# Liquidus curvature at a congruently melting silicide

## Statement

Let a metal M and silicon form a liquid and a compound whose silicon atom fraction is $x_0$, with $0<x_0<1$. Let the compound melt congruently at $T_m$, that is, into a liquid of its own composition. Near $x_0$ the liquidus temperature $T_L(x)$ is a parabola to second order:

$$T_m-T_L(x)=\frac{T_m\,\Lambda}{2H_m}\,(x-x_0)^2+o\big((x-x_0)^2\big),\qquad \Lambda=\left.\frac{\partial^2 g}{\partial x^2}\right|_{x_0,\,T_m}.$$

Here $g(x,T)$ is the Gibbs free energy of the liquid and $H_m$ the heat of fusion of the compound, both per mole of atoms. For an ideal liquid, in which M and Si atoms mix at random without excess free energy, $\Lambda=RT_m/[x_0(1-x_0)]$ and

$$T_m-T_L(x)=\frac{RT_m^2}{2H_m\,x_0(1-x_0)}\,(x-x_0)^2+o\big((x-x_0)^2\big).$$

For a disilicide MSi$_2$, $x_0=2/3$, and the ideal coefficient of $(x-x_0)^2$ is $9RT_m^2/(4H_m)$.

## Premises and conventions

The composition variable $x$ is the atom fraction of silicon in the liquid. Subscripts $x$ and $T$ on $g$ denote partial derivatives. All molar quantities of liquid and compound refer to one mole of atoms, so one mole of MSi$_2$ formula units counts as three moles. The premises are:

1. The pressure is fixed, both phases are bulk phases without interface energy, and no third phase takes part.
2. The compound has the fixed composition $x_0$. Its free energy per mole of atoms is $g_c(T)$, with a continuous first derivative.
3. The liquid free energy $g(x,T)$ has continuous second derivatives near $(x_0,T_m)$. It is convex in $x$ at each temperature considered, and $\Lambda>0$.
4. At $T_m$ the compound and the liquid of the same composition have equal free energies, $g(x_0,T_m)=g_c(T_m)$, and the heat of fusion $H_m=h(x_0,T_m)-h_c(T_m)$ is positive, where $h$ and $h_c$ are the molar enthalpies.

The general formula rests on these four premises. The ideal formula adds the ideal form of $g$.

## Proof

### Step 1: chemical potentials in the liquid

A liquid of $n_M$ moles of metal and $n_{Si}$ moles of silicon has the total free energy

$$G=(n_M+n_{Si})\,g(x,T),\qquad x=\frac{n_{Si}}{n_M+n_{Si}}.$$

With $n=n_M+n_{Si}$, the composition changes as $\partial x/\partial n_{Si}=(1-x)/n$ and $\partial x/\partial n_M=-x/n$. The product rule then gives the chemical potentials

$$\mu_{Si}=\frac{\partial G}{\partial n_{Si}}=g+(1-x)g_x,\qquad \mu_M=\frac{\partial G}{\partial n_M}=g-x\,g_x .$$

### Step 2: the condition for coexistence

Let a small amount $dn$, counted in moles of atoms, leave the liquid and crystallise as compound. The liquid loses $(1-x_0)\,dn$ of metal and $x_0\,dn$ of silicon. The total free energy changes by

$$dG=\big[g_c-(1-x_0)\mu_M-x_0\mu_{Si}\big]dn .$$

Insert the chemical potentials of Step 1. The terms in $g$ add up to $g$. The factor of $g_x$ is

$$-(1-x_0)x+x_0(1-x)=x_0-x .$$

Hence $dG=-\Phi\,dn$, with

$$\Phi(x,T)=g(x,T)+(x_0-x)\,g_x(x,T)-g_c(T).$$

The first two terms are the height, at the composition $x_0$, of the tangent drawn to the liquid curve at $x$. Thus $\Phi$ measures how far this tangent passes above the free energy of the compound.

If $\Phi>0$, crystallisation of a small amount lowers $G$, and the liquid is not stable on its own. If $\Phi\le 0$, the liquid is stable, by the following argument. Write the tangent as $\ell(y)=g(x)+(y-x)g_x(x)$. Convexity gives $g(y)\ge\ell(y)$, and $\Phi\le0$ gives $g_c\ge\ell(x_0)$. Now split the liquid into a fraction $f$ of compound and a fraction $1-f$ of liquid with composition $y$. Conservation of silicon requires $fx_0+(1-f)y=x$, so

$$f g_c+(1-f)g(y)\ \ge\ f\ell(x_0)+(1-f)\ell(y)=\ell(x)=g(x).$$

No split lowers the free energy. The boundary of the stable liquid is therefore $\Phi=0$, and this equation defines the liquidus.

### Step 3: the derivatives of $\Phi$

Differentiate with respect to composition. The derivative of the factor $x_0-x$ produces $-g_x$, which cancels the derivative of the first term:

$$\Phi_x=g_x-g_x+(x_0-x)g_{xx}=(x_0-x)\,g_{xx}.$$

For the temperature derivative use the entropies $s=-g_T$ and $s_c=-dg_c/dT$:

$$\Phi_T=-\Delta S(x,T),\qquad \Delta S(x,T)=s(x,T)+(x_0-x)\,s_x(x,T)-s_c(T).$$

At $(x_0,T_m)$ the term with $s_x$ vanishes and $\Delta S=s-s_c$. Equality of the free energies there means $h-T_ms=h_c-T_ms_c$. Therefore

$$\Delta S(x_0,T_m)=\frac{h-h_c}{T_m}=\frac{H_m}{T_m}>0 .$$

### Step 4: existence, slope and curvature of the liquidus

Premise 4 gives $\Phi(x_0,T_m)=0$. By Step 3, $\Phi_T$ is different from zero at this point, and by premises 2 and 3 the function $\Phi$ has continuous first derivatives near it. The implicit function theorem then supplies one continuously differentiable curve $T_L(x)$ through $(x_0,T_m)$ on which $\Phi=0$. Since $\Phi_T<0$ near the point, $\Phi$ is negative just above the curve and positive just below it. The liquid is stable above the curve, and compound crystallises below it.

Differentiation of $\Phi(x,T_L(x))=0$ gives $\Phi_x+\Phi_T\,T_L'=0$, hence

$$\frac{dT_L}{dx}=\frac{(x_0-x)\,g_{xx}(x,T_L)}{\Delta S(x,T_L)} .$$

At $x=x_0$ the slope is zero. The second derivative there follows from its definition as a limit:

$$T_L''(x_0)=\lim_{x\to x_0}\frac{T_L'(x)-0}{x-x_0}=-\frac{g_{xx}(x_0,T_m)}{\Delta S(x_0,T_m)}=-\frac{T_m\Lambda}{H_m}.$$

The limit exists because $g_{xx}$ and $\Delta S$ are continuous and $\Delta S(x_0,T_m)\neq0$. It is negative, so the liquidus has a local maximum at the compound composition. Taylor's theorem to second order,

$$T_L(x)=T_m+\tfrac12T_L''(x_0)(x-x_0)^2+o\big((x-x_0)^2\big),$$

is the general formula of the statement.

The temperature dependence of $g_{xx}$ and a difference in heat capacity between liquid and compound do not enter the coefficient. Both act through temperature changes from $T_m$, which are themselves of second order in $x-x_0$, and so they first contribute beyond second order.

### Step 5: the ideal liquid

Let $g_M^\circ(T)$ and $g_{Si}^\circ(T)$ be the molar free energies of the pure liquids. The ideal liquid has

$$g=(1-x)g_M^\circ+x\,g_{Si}^\circ+RT\big[x\ln x+(1-x)\ln(1-x)\big].$$

The first two terms are linear in $x$ and drop out of the second derivative. The bracket has the first derivative $\ln x-\ln(1-x)$ and the second derivative $1/x+1/(1-x)=1/[x(1-x)]$. At $x_0$ and $T_m$ this gives

$$\Lambda_{id}=\frac{RT_m}{x_0(1-x_0)} .$$

Substitution into the general formula yields the ideal formula and completes the proof.

## Consequences

**Thermodynamic factor.** Define $\varphi=x_0(1-x_0)\Lambda/(RT_m)$. At the same $T_m$ and $H_m$, the curvature for a real liquid is $\varphi$ times that for an ideal one.

**Composition window.** Within the parabola, the liquidus lies less than $\delta T$ below $T_m$ when

$$|x-x_0|<\sqrt{\frac{2H_m\,\delta T}{T_m\Lambda}} .$$

A larger $\Lambda$ narrows the window, and a larger heat of fusion widens it.

**Choice of mole.** If a compound has $\nu$ atoms per formula unit, its heat of fusion per mole of formula units is $H_f=\nu H_m$. The coefficient of the parabola is then $\nu T_m\Lambda/(2H_f)$, with $\Lambda$ still per mole of atoms. Putting $H_f$ in the place of $H_m$ without the factor $\nu$ makes the curvature of a disilicide too small by a factor of 3.

## A liquidus in closed form

Two further premises allow the whole liquidus to be written down, so that the parabola can be compared with it.

First, the liquid is regular, which means that an excess term $\Omega x(1-x)$ with constant $\Omega\le0$ is added to the ideal free energy. Then

$$g_{xx}=\frac{RT}{x(1-x)}-2\Omega,\qquad \Lambda=\frac{RT_m}{x_0(1-x_0)}-2\Omega .$$

Both terms of $g_{xx}$ are non-negative and the first is positive, so the liquid is convex at every composition between the pure elements. A negative $\Omega$ raises $\Lambda$ and sharpens the maximum at given $T_m$ and $H_m$.

Second, the compound and the liquid of composition $x_0$ have equal heat capacities. The second temperature derivative of $g(x_0,T)-g_c(T)$ is then zero, so this difference is linear in $T$. It vanishes at $T_m$ with slope $-H_m/T_m$, and therefore

$$g(x_0,T)-g_c(T)=H_m\left(1-\frac{T}{T_m}\right).$$

It remains to find how far the tangent at $x$ passes, at $x_0$, from the liquid curve itself. Write $u=x-x_0$ and treat the parts of $g$ in turn.

- The linear terms coincide with their tangent and contribute nothing.
- The ideal mixing term has a tangent whose height at $x_0$ is $RT[x_0\ln x+(1-x_0)\ln(1-x)]$. Subtracting the value of the mixing term at $x_0$ leaves $-RT\,D(x)$, where
$$D(x)=x_0\ln\frac{x_0}{x}+(1-x_0)\ln\frac{1-x_0}{1-x}.$$
- The excess term is quadratic in $x$ with second derivative $-2\Omega$. Its tangent at $x$ differs from it at $x_0$ by $-\tfrac12(-2\Omega)u^2=\Omega u^2$.

The sum is

$$\Phi(x,T)=H_m\left(1-\frac{T}{T_m}\right)-RT\,D(x)+\Omega u^2 .$$

Setting $\Phi=0$ and solving for $T$ gives

$$T_L(x)=\frac{H_m+\Omega u^2}{H_m/T_m+R\,D(x)},$$

for compositions with $H_m+\Omega u^2>0$. The derivative $D'(x)=(x-x_0)/[x(1-x)]$ shows that $D$ has its minimum, zero, at $x_0$. The denominator is thus positive, and $\Phi$ falls steadily with $T$, so each such composition has one liquidus temperature.

Further differentiation at $x_0$ gives

$$D''(x_0)=\frac{1}{x_0(1-x_0)},\qquad D'''(x_0)=\frac{2(2x_0-1)}{x_0^2(1-x_0)^2}.$$

Division by $2!$ and $3!$ yields the expansion

$$D=\frac{u^2}{2x_0(1-x_0)}+\frac{(2x_0-1)\,u^3}{3x_0^2(1-x_0)^2}+O(u^4).$$

Since $D$ starts at order $u^2$, products of $D$ with itself or with $\Omega u^2$ are of order $u^4$. To third order the closed form therefore becomes

$$T_m-T_L=\frac{T_m\Lambda}{2H_m}u^2+\frac{RT_m^2\,(2x_0-1)}{3H_m\,x_0^2(1-x_0)^2}\,u^3+O(u^4).$$

The quadratic term agrees with the general result. The cubic term makes the maximum lopsided. For $x_0>1/2$ it lowers the liquidus on the silicon-rich side and raises it on the metal-rich side. For a disilicide its coefficient is $9RT_m^2/(4H_m)$, equal to the ideal quadratic coefficient, so that an ideal liquid obeys

$$T_m-T_L=\frac{9RT_m^2}{4H_m}\,u^2(1+u)+O(u^4).$$

## Numerical illustration: a model disilicide

Consider a model compound MSi$_2$ with the stoichiometry of CoSi$_2$, $x_0=2/3$, which satisfies the premises above. Its melting temperature is assumed to be 1600 K, its heat of fusion is assumed to be 30 kJ per mole of atoms, and the interaction parameter of its regular liquid is assumed to be $\Omega=$ −40 kJ/mol. The results belong to this model and are not data for CoSi$_2$. The liquid differs from the compound by $|u|=$ 0.04 in silicon fraction.

The ideal part of the second derivative is

$$\Lambda_{id}=\tfrac92RT_m,$$

which equals 59.9 kJ/mol. Subtracting $2\Omega$ gives $\Lambda=$ 140 kJ/mol for the regular liquid, a thermodynamic factor $\varphi=$ 2.34. The liquidus depressions follow:

| Liquid and formula | $T_m-T_L$ in K |
|---|---|
| Ideal, parabola | 2.55 |
| Regular, parabola | 5.97 |
| Regular, closed form, metal-rich side | 5.87 |
| Regular, closed form, silicon-rich side | 6.07 |

The parabola for the regular liquid lies between the two closed-form depressions, and the larger depression is on the silicon-rich side, as the sign of the cubic term requires. With these parameters, a liquid displaced from the disilicide composition by 0.04 toward silicon begins to crystallise the compound at 1593.9 K on equilibrium cooling.

The closed-form liquidus falls more steeply on the silicon-rich side than on the metal-rich side. It is plotted with its parabola against $x-x_0$ for the regular liquid, with $x_0=2/3$, $T_m=$ 1600 K, $H_m=$ 30 kJ/mol and $\Omega=$ −40 kJ/mol held fixed. The two curves touch at the maximum, and away from it the parabola runs too low on the metal-rich side and too high on the silicon-rich side.

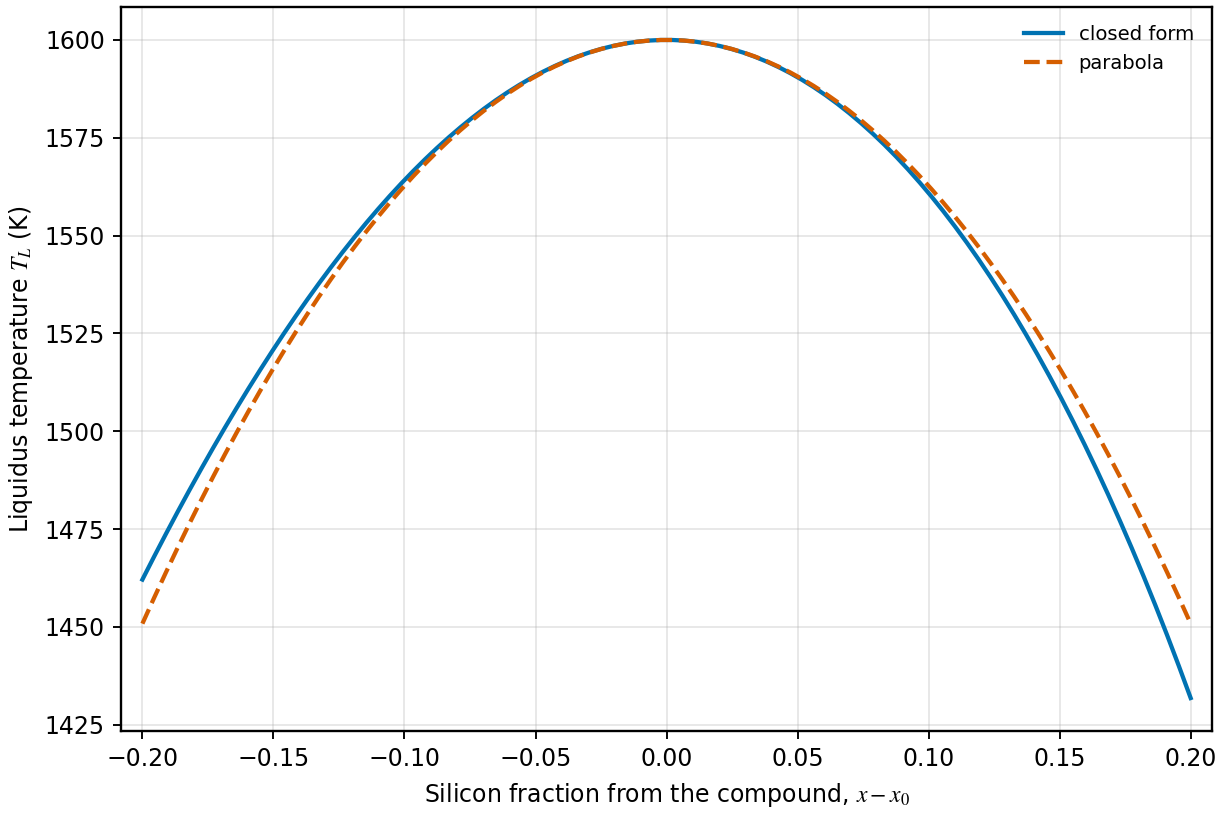

